## Can a 6j symbol be found from characters alone, and why do I get zero for $W(EEE;EEE)$ in $C_{3v}$?

**Question**

My model of a vacancy–impurity pair of the NV type in a tetrahedrally bonded semiconductor has three equivalent dangling-bond orbitals with $C_{3v}$ symmetry. I want its recoupling coefficients without choosing basis functions, so I tried this formula for a simply reducible group of order $g$:

$$W(abc;def)^2=\frac{1}{g^3}\sum_{R,S,T}\chi^a(R)\,\chi^b(S)\,\chi^c(T)\,\chi^d(ST^{-1})\,\chi^e(RT^{-1})\,\chi^f(RS^{-1}).\tag{1}$$

With all six labels equal to $E$ the sum comes out as zero. Yet $E\otimes E=A_1\oplus A_2\oplus E$ contains $E$, so every coupling in the symbol is allowed. Is the formula right? Can both sides be worked out by hand? And what does the sum mean if a product contains the same irreducible representation twice?

**Answer**

The formula is right, and so is your zero. I will derive (1), evaluate both sides for your three orbitals, and show what the zero does to a two-electron spectrum. With multiplicities, the same sum gives the squared moduli of the symbol added over its four multiplicity labels.

### Conventions

Let the group be finite, of order $g$. To begin with, let its irreducible representations (irreps) be given by real orthogonal matrices $D^a(R)$ of dimension $n_a$, with characters $\chi^a(R)$.

An invariant tensor of the triad $(a,b,c)$ is an array $V_{\alpha\beta\gamma}$ left unchanged by every $D^a(R)\otimes D^b(R)\otimes D^c(R)$. Choose a real orthonormal basis $V^{abc,\mu}$ of these tensors, so that the squared components of each add up to 1. The number of values of $\mu$ is the multiplicity of $c$ in $a\otimes b$. In a simply reducible group every element is conjugate to its inverse and no multiplicity exceeds 1, so the label $\mu$ can be dropped.

By $W(abc;def)$ I mean the 6j symbol with upper row $abc$ and lower row $def$:

$$W_{\mu_0\mu_1\mu_2\mu_3}(abc;def)=\sum_{\alpha\beta\gamma\delta\epsilon\phi}V^{abc,\mu_0}_{\alpha\beta\gamma}\,V^{aef,\mu_1}_{\alpha\epsilon\phi}\,V^{dbf,\mu_2}_{\delta\beta\phi}\,V^{dec,\mu_3}_{\delta\epsilon\gamma}.\tag{2}$$

Number the four tensors 0, 1, 2, 3 from left to right. Each pair shares one index, so they are the vertices of a tetrahedron whose edges are the six irreps: $a$ joins 0 and 1, $b$ joins 0 and 2, $c$ joins 0 and 3, $d$ joins 2 and 3, $e$ joins 1 and 3, and $f$ joins 1 and 2.

### Why characters give the square

The group average of a representation is the orthogonal projector onto its invariant vectors. For a triad this reads

$$\sum_\mu V^{abc,\mu}_{\alpha\beta\gamma}V^{abc,\mu}_{\alpha'\beta'\gamma'}=\frac1g\sum_{R}D^a_{\alpha\alpha'}(R)\,D^b_{\beta\beta'}(R)\,D^c_{\gamma\gamma'}(R).\tag{3}$$

Multiply (2) by a copy of itself with primed indices and sum over the four multiplicity labels. Each vertex now appears in the form of the left side of (3), so it can be replaced by an average over its own group element, $R_0$, $R_1$, $R_2$ or $R_3$. Each edge then carries two matrices, one from either end, with both indices contracted. For edge $a$,

$$\sum_{\alpha\alpha'}D^a_{\alpha\alpha'}(R_1)\,D^a_{\alpha\alpha'}(R_0)=\operatorname{tr}\left[D^a(R_1)D^a(R_0)^{\mathsf T}\right]=\chi^a(R_1R_0^{-1}).$$

The other five edges work in the same way, and therefore

$$\sum_{\mu_0\mu_1\mu_2\mu_3}|W_{\mu_0\mu_1\mu_2\mu_3}|^2=\frac1{g^4}\sum_{R_0R_1R_2R_3}\chi^a(R_1R_0^{-1})\,\chi^b(R_2R_0^{-1})\,\chi^c(R_3R_0^{-1})\,\chi^d(R_2R_3^{-1})\,\chi^e(R_1R_3^{-1})\,\chi^f(R_1R_2^{-1}).\tag{4}$$

Substitute $R=R_1R_0^{-1}$, $S=R_2R_0^{-1}$ and $T=R_3R_0^{-1}$. Then $R_2R_3^{-1}=ST^{-1}$, and likewise for the last two arguments. The summand no longer contains $R_0$, whose sum gives a factor $g$:

$$\boxed{\sum_{\mu_0\mu_1\mu_2\mu_3}|W_{\mu_0\mu_1\mu_2\mu_3}|^2=\frac1{g^3}\sum_{R,S,T}\chi^a(R)\,\chi^b(S)\,\chi^c(T)\,\chi^d(ST^{-1})\,\chi^e(RT^{-1})\,\chi^f(RS^{-1})}\tag{5}$$

Without multiplicities the left side has at most one term, which is your formula (1). The right side needs the characters and the multiplication table, but no representation matrices.

For complex unitary irreps, take the four tensors in (2) to be orthonormal invariants of $a^*\otimes b^*\otimes c^*$, $a\otimes e\otimes f$, $d\otimes b\otimes f^*$ and $d^*\otimes e^*\otimes c$, where the star denotes the conjugate representation. Equation (3) holds with its second $V$ conjugated. Every edge has $D$ at one end and $D^*$ at the other, and these contract to the same character as before. So (5) holds in this case too, including the spinor irreps of a double group, with $g$ the order of the double group.

### Three orbitals: the symbols from their definition

Take orthonormal orbitals $|0\rangle,|1\rangle,|2\rangle$, permuted by the six operations of $C_{3v}$. This is the smallest non-Abelian group, and hence the smallest with an irrep of dimension above 1. Its characters are:

| Irrep | identity | two rotations | three mirrors |
|---|---|---|---|
| $A_1$ | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | −1 |
| $E$ | 2 | −1 | 0 |

The sum of the three orbitals transforms as $A_1$. The remaining two combinations form the doublet $E$:

$$|x\rangle=\frac{2|0\rangle-|1\rangle-|2\rangle}{\sqrt6},\qquad |y\rangle=\frac{|1\rangle-|2\rangle}{\sqrt2}.$$

In this basis the cyclic permutation $C$ is a rotation by $2\pi/3$, and the mirror that exchanges orbitals 1 and 2 is the Pauli matrix $\sigma_z$. The vector $z=(1,i)$ is multiplied by $e^{-2\pi i/3}$ under $C$ and goes into its conjugate $\bar z$ under the mirror. The normalised invariant of three doublets is therefore

$$V^{EEE}_{\alpha\beta\gamma}=\tfrac14\left(z_\alpha z_\beta z_\gamma+\bar z_\alpha\bar z_\beta\bar z_\gamma\right),\tag{6}$$

with nonzero components $V_{xxx}=\tfrac12$ and $V_{xyy}=V_{yxy}=V_{yyx}=-\tfrac12$.

Write the tensors of the triads $(E,E,c)$ as $2\times2$ matrices, $(M^c_\gamma)_{\alpha\beta}=V^{EEc}_{\alpha\beta\gamma}$. The unit matrix is invariant, while $J=i\sigma_y$ is unchanged by rotations and changes sign under mirrors. Together with (6) this gives

$$M^{A_1}=\frac{\mathbb 1}{\sqrt2},\qquad M^{A_2}=\frac{J}{\sqrt2},\qquad M^E_x=\frac{\sigma_z}{2},\qquad M^E_y=-\frac{\sigma_x}{2}.$$

A vanishing symbol cannot test the factor $1/g^3$, so consider the whole family $W_{cf}\equiv W(EEc;EEf)$. In (2) the matrix $M^f_\phi$ enters twice as a transpose. It is symmetric or antisymmetric, so the two signs cancel and

$$W_{cf}=\sum_{\gamma\phi}\operatorname{tr}\left(M^c_\gamma M^f_\phi M^c_\gamma M^f_\phi\right).\tag{7}$$

The matrices $\sigma_z$, $\sigma_x$ and $J$ anticommute in pairs, with $\sigma_z^2=\sigma_x^2=\mathbb 1$ and $J^2=-\mathbb 1$. With rows and columns in the order $A_1,A_2,E$, the traces are

$$(W_{cf})=\frac12\begin{pmatrix}1&-1&1\\-1&1&1\\1&1&0\end{pmatrix}.\tag{8}$$

In the last entry, the two terms with $\gamma=\phi$ cancel the two with $\gamma\ne\phi$:

$$W(EEE;EEE)=\tfrac1{16}(2+2-2-2)=0.$$

Equation (6) shows why. It makes each vertex either of type $zzz$ or of type $\bar z\bar z\bar z$. Since $z\cdot z=\bar z\cdot\bar z=0$, an edge joining two vertices of the same type gives zero. Four vertices of two types must include two of the same type, and in a tetrahedron these share an edge. Every term vanishes, although each triad is allowed.

### The same symbols from characters

Call the triple sum in (1) $N_{cf}$, so that the claim is $W_{cf}^2=N_{cf}/g^3$ with $g^3$ = 216. Because $\chi^E$ vanishes on mirrors, the factors $\chi^E(R)\chi^E(S)$ restrict $R$ and $S$ to powers of $C$. The factor $\chi^E(ST^{-1})$ then does the same to $T$. Put $R=C^r$, $S=C^s$, $T=C^t$, and let $\kappa(n)=\chi^E(C^n)$, which is 2 for $n\equiv0 \pmod 3$ and $-1$ otherwise. There remain $3^3$ terms:

$$N_{cf}=\sum_{r,s,t=0}^{2}\kappa(r)\,\kappa(s)\,\chi^c(C^t)\,\kappa(s-t)\,\kappa(r-t)\,\chi^f(C^{r-s}).$$

**All six labels equal to $E$.** The four vertices carry the numbers $0,r,s,t$. An edge contributes 2 if its ends carry equal numbers and $-1$ if they differ. Sort the triples by which vertices agree:

| Pattern | Triples | Product over edges | Contribution |
|---|---|---|---|
| all four equal | 1 | $2^6$ | 64 |
| three equal, one different | $4\times2$ | $2^3(-1)^3$ | -64 |
| two different pairs | $3\times2$ | $2^2(-1)^4$ | 24 |
| one pair, two singles | $6\times2$ | $2(-1)^5$ | -24 |

In the count of triples, the first factor is the number of ways to group the vertices. The second is the number of ways to assign values to the groups with vertex 0 held at zero. The contributions cancel in pairs, so $N_{EE}=0$.

**A one-dimensional label.** If $c$ is $A_1$ or $A_2$, then $\chi^c(C^t)=1$. The values of $\kappa$ give the identity

$$\sum_t\kappa(r-t)\,\kappa(s-t)=3\,\kappa(r-s).$$

Use it once for the sum over $t$, and again for the sum over $s$ at fixed $n=r-s$:

$$N_{cf}=9\sum_{n=0}^2\kappa(n)^2\,\chi^f(C^n).$$

This is $9(4+1+1)$ if $f$ is one-dimensional and $9(8-1-1)$ if $f=E$, so it equals 54 in both cases. Exchanging vertices 0 with 1 and 2 with 3 in (4) shows that $N_{cf}=N_{fc}$, which supplies the remaining entries.

The two calculations compare as follows:

| $c,f$ | $W_{cf}$ from (7) | $W_{cf}^2$ | $N_{cf}$ | $N_{cf}/g^3$ |
|---|---|---|---|---|
| $A_1,A_1$ | 0.50 | 0.25 | 54 | 0.25 |
| $A_1,A_2$ | -0.50 | 0.25 | 54 | 0.25 |
| $A_2,A_2$ | 0.50 | 0.25 | 54 | 0.25 |
| $A_1,E$ | 0.50 | 0.25 | 54 | 0.25 |
| $A_2,E$ | 0.50 | 0.25 | 54 | 0.25 |
| $E,E$ | 0 | 0 | 0 | 0 |

Formula (1) reproduces every square. The first two rows have the same character sum and opposite $W$, so the sum does not determine the sign.

### What the zero does to a spectrum

Confine two electrons to the doublet, and let them repel with an energy $U$ when they occupy the same dangling bond. Define $\tau_\gamma=2M^E_\gamma$ and $\theta_j=2\pi j/3$. Restricted to the doublet, the projector $|j\rangle\langle j|$ becomes

$$\Pi_j=\tfrac13\left(\mathbb 1+\tau_x\cos\theta_j+\tau_y\sin\theta_j\right).$$

In the sum over the three sites, the terms linear in $\cos\theta_j$ or $\sin\theta_j$ and their cross terms vanish, while $\cos^2\theta_j$ and $\sin^2\theta_j$ each add up to $3/2$. The interaction is thus

$$H=U\sum_j\Pi_j\otimes\Pi_j=\frac U3+\frac U6\sum_\phi\tau_\phi\otimes\tau_\phi .$$

It commutes with the group, and each irrep $c$ occurs once in $E\otimes E$. Its normalised orbital eigenstates therefore have the coefficient matrices $\sqrt{n_c}\,M^c_\gamma$. On such a matrix, $\tau_\phi\otimes\tau_\phi$ acts as $M\mapsto\tau_\phi M\tau_\phi$. Averaging the expectation value over the degenerate partners $\gamma$ and using (7) gives the energies

$$\mathcal E_c=\frac U3+\frac{2U}{3}\,\eta_c\,W_{cE}.$$

Here $\eta_c=+1$ for symmetric $M^c$ and $-1$ for antisymmetric $M^c$. By the Pauli principle these are spin singlets and a spin triplet, respectively. From (8),

$$\mathcal E({}^3A_2)=0,\qquad \mathcal E({}^1E)=\frac U3,\qquad \mathcal E({}^1A_1)=\frac{2U}{3}.$$

For an assumed model value of $U$ = 1.5 eV, the ${}^1E$ level lies 0.50 eV above ${}^3A_2$ and 0.50 eV below ${}^1A_1$. Its displacement from the midpoint of the other two levels is $\tfrac23U\,W(EEE;EEE)$, so in this model your zero is the statement that the three levels are equally spaced.

Compared with the ${}^3A_2$ level below it and the ${}^1A_1$ level above it, the ${}^1E$ level stays exactly midway at every repulsion $U$, because $W(EEE;EEE)=0$. The plot shows the three energies $\mathcal E_c$ against $U$, with the assumed value of 1.5 eV marked. The triplet remains at zero, while the two singlets rise with slopes $1/3$ and $2/3$.

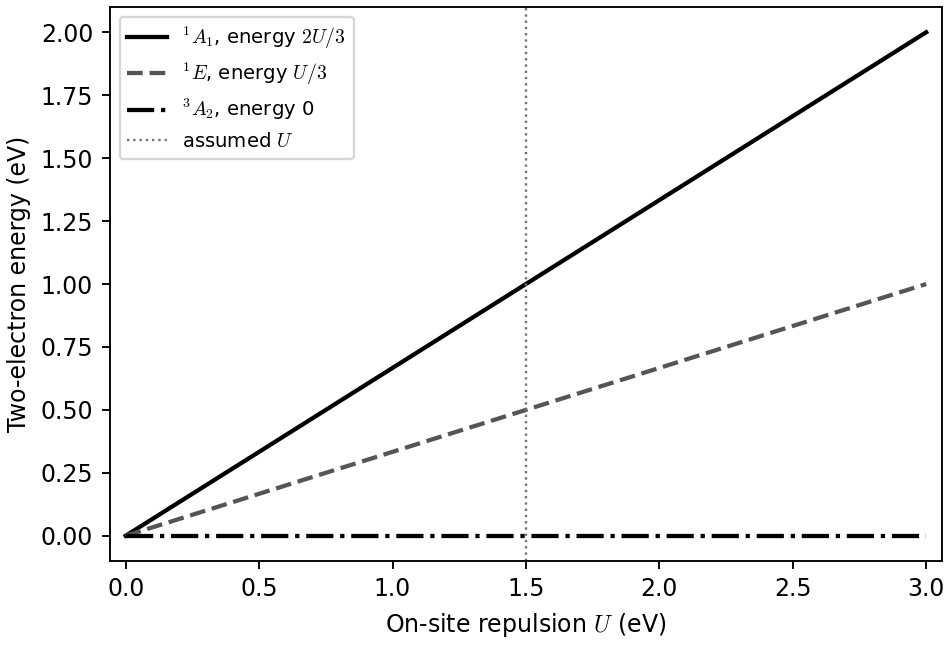

### A case with multiplicity

Since $C_{3v}$ has no multiplicities, take the twelve rotations of a regular tetrahedron and their three-dimensional vector irrep $F$. Its character is 3 on the identity, $-1$ on the three twofold rotations and 0 on the eight threefold rotations. The triad $(F,F,F)$ has $(3^3-3)/12=2$ invariants.

With coordinates along the twofold axes, the group is generated by cyclic permutations of the axes and by sign changes of two axes. Both operations preserve the orthonormal tensors $L_{\alpha\beta\gamma}/\sqrt6$ and $|L_{\alpha\beta\gamma}|/\sqrt6$, where $L$ is the Levi-Civita symbol.

A nonzero term of (2) needs three different indices at every vertex, which forces $\delta=\alpha$, $\epsilon=\beta$ and $\phi=\gamma$. All four tensors then carry the same permutation $p$ of the three axes. If $k$ of the four are of the antisymmetric kind,

$$W=\frac1{6^2}\sum_p(\operatorname{sgn}p)^k=\begin{cases}1/6,&k\text{ even},\\0,&k\text{ odd}.\end{cases}$$

Eight of the sixteen choices of multiplicity labels have even $k$, so the left side of (5) is $8/6^2=2/9$.

On the right side, the vanishing character of the threefold rotations restricts $R,S,T$ to the subgroup formed by the identity and the twofold rotations. An edge contributes 3 if its ends carry the same element and $-1$ otherwise. The four patterns counted above now occur $1$, $4\times3$, $3\times3$ and $6\times6$ times, and in 6 further triples all four vertices differ. The sum is

$$N=3^6-(4\times3)\,3^3+(3\times3)\,3^2-(6\times6)\,3+6.$$

This gives $N$ = 384. Dividing by $g^3$ = 1728 yields 0.2222, which is $2/9$: the character sum equals the total of the eight nonzero squares, each of them $1/6^2$, as (5) states.